## Breakdown strength versus permittivity and band gap

Two criteria link the breakdown strength of an insulating film to its dielectric and electronic properties. In the first, the local field removes the barrier against bond rupture. In the second, an electron gains enough energy from the field to excite another electron across the band gap. The two criteria contain different permittivities and lead to different scaling laws.

### Premises and conventions

SI units are used, $e>0$ is the elementary charge, and all fields are magnitudes unless a direction is stated. A film of thickness $d$ under a voltage $V$ carries the uniform macroscopic field $F=V/d$.

1. The film is a linear dielectric up to breakdown. Its static relative permittivity is $k$, so its polarization is $P=\varepsilon_0(k-1)F$.
2. The bond that ruptures sits at a site around which every sublattice of identical, parallel point dipoles has cubic symmetry.
3. Rupture without a field requires the activation enthalpy $\Delta H_0$. Between the bonded state and the transition state, the component of the bond's dipole moment along the field grows by a fixed amount $p_0>0$.
4. The permittivity with the ions held fixed is $\varepsilon_\infty$. The lattice adds $\chi_{\rm ion}\ge 0$, so that $k=\varepsilon_\infty+\chi_{\rm ion}$.
5. The electronic response is that of one kind of oscillator, whose excitation energy is identified with the band gap $E_g$.
6. A conduction electron is driven by the macroscopic field $F$. It keeps the energy gained over a length $\lambda<d$ along the field, and ionization sets in when this energy equals $E_g$.

Breakdown is defined by the vanishing of the barrier in the first criterion and by the onset of ionization in the second. Thermal activation over a remaining barrier is left out of this definition.

### The local field

Draw a sphere of radius $R$ around the bond. The field at its centre has three parts: the macroscopic field $F$, the field of the bound charge on the spherical cut, and the field of the dipoles inside the sphere.

The dipoles inside contribute nothing. For dipoles $\mu$ along $z$ at positions $(x,y,z)$, the $z$ component of their field is

$$
\frac{\mu}{4\pi\varepsilon_0}\sum\frac{3z^2-r^2}{r^5}.
$$

Cubic symmetry makes the sums of $x^2/r^5$, $y^2/r^5$ and $z^2/r^5$ equal, so this expression vanishes. The transverse components contain sums of $xz/r^5$ and $yz/r^5$, which change sign under twofold rotations about the $x$ and $y$ axes and therefore vanish too.

On the cut, the outward normal of the surrounding dielectric points to the centre. The bound surface charge density is thus $-P\cos\theta$, with $\theta$ measured from the direction of $P$. A charge at angle $\theta$ produces a field at the centre whose component along $P$ carries another factor $-\cos\theta$. Summing over rings of area $2\pi R^2\sin\theta\,d\theta$ gives

$$
F_{\rm cut}=\frac{P}{2\varepsilon_0}\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta=\frac{P}{3\varepsilon_0}.
$$

With premise 1, the Lorentz local field is

$$
F_{\rm loc}=F+\frac{P}{3\varepsilon_0}=F+\frac{k-1}{3}F=\frac{k+2}{3}\,F .
$$

### Criterion 1: bond rupture

A dipole $\mathbf p$ in the local field has the energy $-\mathbf p\cdot\mathbf F_{\rm loc}$. The transition state is therefore lowered relative to the bonded state by $p_0F_{\rm loc}$, and the barrier becomes

$$
\Delta H(F)=\Delta H_0-p_0\,\frac{k+2}{3}\,F .
$$

It vanishes at

$$
\boxed{F_b=\frac{3\,\Delta H_0}{p_0\,(k+2)}}
$$

At fixed $\Delta H_0$ and $p_0$, a larger permittivity lowers the breakdown field because it enlarges the local field. The local field at rupture, $\Delta H_0/p_0$, does not depend on $k$.

### Criterion 2: ionization across the gap

First relate the gap to $\varepsilon_\infty$. Let $n$ electrons per volume, each of mass $m$, be bound with the angular frequency $\omega_0$. With the ions fixed, a displacement $x$ of every electron gives the polarization $P_e=-nex$. Static equilibrium in the local field requires

$$
m\omega_0^2x=-e\left(F+\frac{P_e}{3\varepsilon_0}\right).
$$

Multiply by $-ne/m$ and introduce the plasma frequency through $\omega_p^2=ne^2/(\varepsilon_0m)$:

$$
\omega_0^2P_e=\varepsilon_0\omega_p^2F+\frac{\omega_p^2}{3}P_e .
$$

Collecting the terms in $P_e$ yields

$$
\varepsilon_\infty-1=\frac{P_e}{\varepsilon_0F}=\frac{\omega_p^2}{\omega_g^2},
\qquad
\omega_g^2=\omega_0^2-\frac{\omega_p^2}{3}>0 .
$$

The frequency $\omega_g$ is that of a free oscillation at zero macroscopic field. Setting $F=0$ in the equation of motion leaves

$$
m\ddot x=-m\omega_0^2x+\frac{ne^2}{3\varepsilon_0}x=-m\omega_g^2x .
$$

Premise 5 identifies $E_g=\hbar\omega_g$, which gives the Penn relation

$$
\varepsilon_\infty-1=\left(\frac{\hbar\omega_p}{E_g}\right)^2 .
$$

The permittivity in this relation is $\varepsilon_\infty$, because the ions were held fixed. It equals the static $k$ when $\chi_{\rm ion}=0$.

An electron starting from rest gains $eF\lambda$ over the length $\lambda$. Setting this energy equal to $E_g$ and inserting the Penn relation gives

$$
\boxed{F_g=\frac{E_g}{e\lambda}=\frac{F_0}{\sqrt{\varepsilon_\infty-1}},\qquad F_0=\frac{\hbar\omega_p}{e\lambda}}
$$

At fixed $\lambda$ the field $F_g$ is proportional to the gap. The bond criterion can also be written in terms of the gap, since $k=1+\chi_{\rm ion}+(\hbar\omega_p/E_g)^2$:

$$
F_b=\frac{3\,\Delta H_0}{p_0\left[3+\chi_{\rm ion}+(\hbar\omega_p/E_g)^2\right]} .
$$

Both breakdown fields thus rise with $E_g$ when the other parameters in their formulas are held fixed.

### Stored charge and energy

The free charge per electrode area is $D=\varepsilon_0kF$. The energy stored per volume follows from charging the film:

$$
u=\int_0^F F'\,dD'=\varepsilon_0k\int_0^F F'\,dF'=\frac{1}{2}\varepsilon_0kF^2 .
$$

Let the breakdown field vary with $k$, and define the local exponent $s=-d\ln F/d\ln k$. Taking logarithms of $D$ and $u$ at breakdown and differentiating gives

$$
\frac{d\ln D}{d\ln k}=1-s,\qquad \frac{d\ln u}{d\ln k}=1-2s .
$$

A law $F\propto k^{-1/2}$ therefore makes the charge grow as $k^{1/2}$ and leaves the energy density independent of $k$. It remains to find when the two criteria produce this law.

**Ionization.** Write $g=k/(\varepsilon_\infty-1)$. Then

$$
F_g=F_0\sqrt{\frac{g}{k}},\qquad
D_g=\varepsilon_0F_0\sqrt{gk},\qquad
u_g=\frac{1}{2}\varepsilon_0F_0^2\,g .
$$

The $k^{-1/2}$ law follows for a family of films that share $\omega_p$, $\lambda$ and $g$. Two other cases show the role of the condition on $g$:

- For $\chi_{\rm ion}=0$, $g=k/(k-1)$. This tends to 1 as $k\to\infty$, so the law is approached in that limit.
- If $k$ is raised through $\chi_{\rm ion}$ at fixed $\varepsilon_\infty$, $\omega_p$ and $\lambda$, then $F_g$ stays constant, while $D_g$ and $u_g$ grow in proportion to $k$.

**Bond rupture.** At fixed $\Delta H_0$ and $p_0$, differentiating $\ln F_b$ gives

$$
s_b=\frac{k}{k+2}.
$$

This equals $1/2$ at $k=2$ and tends to 1 for large $k$. The charge and energy density at rupture are

$$
D_b=\frac{3\varepsilon_0\Delta H_0}{p_0}\,\frac{k}{k+2},\qquad
u_b=\frac{9\varepsilon_0}{2}\left(\frac{\Delta H_0}{p_0}\right)^2\frac{k}{(k+2)^2}.
$$

The charge rises towards the limit $3\varepsilon_0\Delta H_0/p_0$. Since $1-2s_b=(2-k)/(k+2)$, the energy density rises for $k<2$ and falls for $k>2$. Its maximum is

$$
u_{\max}=\frac{9}{16}\,\varepsilon_0\left(\frac{\Delta H_0}{p_0}\right)^2,
\qquad
\frac{u_b}{u_{\max}}=\frac{8k}{(k+2)^2}.
$$

### Numerical illustration: a model HfO₂ film

Consider a model HfO₂ film with an assumed static permittivity $k=$ 25 and an assumed $\varepsilon_\infty=$ 5. For the bond, assume $\Delta H_0=$ 4 eV and let rupture move an ion of assumed charge $Ze$, with $Z=$ 4, through an assumed distance $a=$ 0.25 nm along the field. Then $p_0=Zea$. For ionization, assume $\hbar\omega_p=$ 12 eV and $\lambda=$ 10 nm, in a film thicker than $\lambda$.

The local field at rupture is $\Delta H_0/p_0=$ 4.00 V/nm. The Lorentz factor $(k+2)/3$ is 9.00, which reduces the macroscopic field needed to $F_b=$ 0.444 V/nm. The Penn relation gives $E_g=$ 6.00 eV, and hence $F_g=$ 0.600 V/nm.

| Criterion | Field (V/nm) | Charge (C/m²) | Energy density (J/cm³) |
|---|---|---|---|
| Bond rupture | 0.444 | 0.0984 | 21.9 |
| Ionization | 0.600 | 0.133 | 39.8 |

Bond rupture has the lower threshold and sets the breakdown strength of this model film. Its local exponent is $s_b=$ 0.926, so the $k^{-1/2}$ law does not describe how $F_b$ varies around this permittivity. The charge at rupture has reached the fraction 0.926 of its large-$k$ limit, while the energy density is the fraction 0.274 of its maximum at $k=2$.

The distinction between $k$ and $\varepsilon_\infty$ decides the order of the two criteria here. Putting the static $k$ into the Penn relation would give a gap of 2.45 eV and an ionization field of 0.245 V/nm. This lies below $F_b$ and would wrongly name ionization as the limiting process of the model.

The static permittivity $k$ is varied in the figure through $\chi_{\rm ion}$, with $\varepsilon_\infty=$ 5, $\Delta H_0=$ 4 eV, $Z=$ 4, $a=$ 0.25 nm, $\hbar\omega_p=$ 12 eV and $\lambda=$ 10 nm held fixed. The falling curve of $F_b$ crosses the constant $F_g$ at $k=$ 18, so ionization has the lower threshold below this permittivity and bond rupture above it. With the static $k$ in the Penn relation, the ionization field would instead fall with $k$ and stay below $F_b$ over the whole range shown, which hides the crossing.

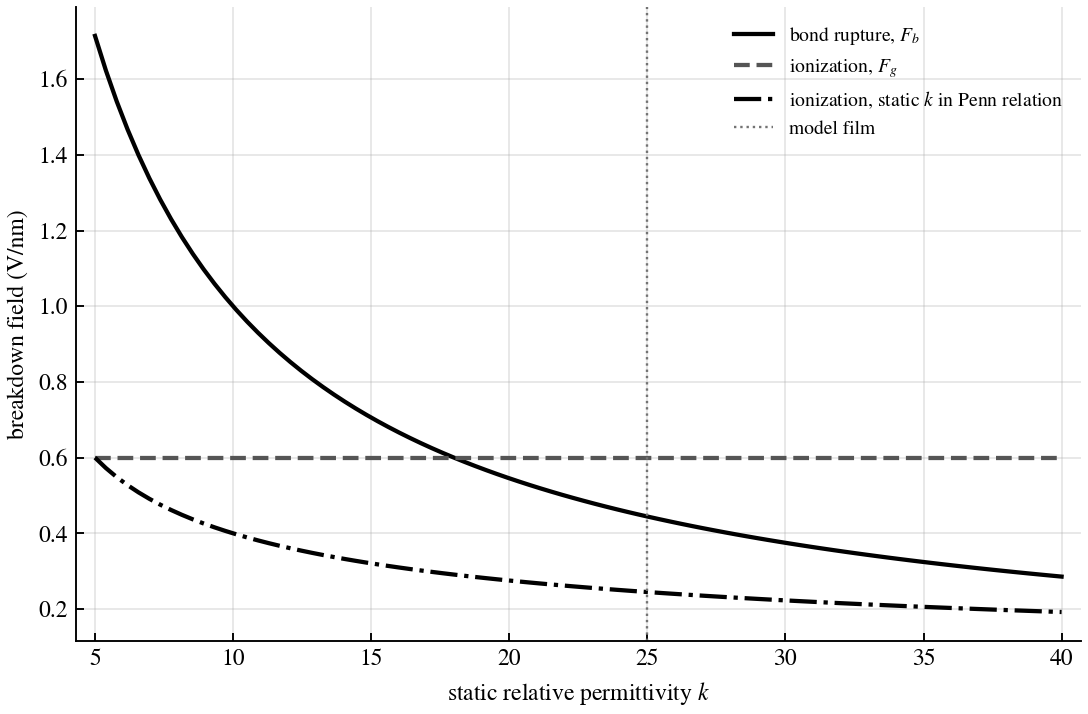

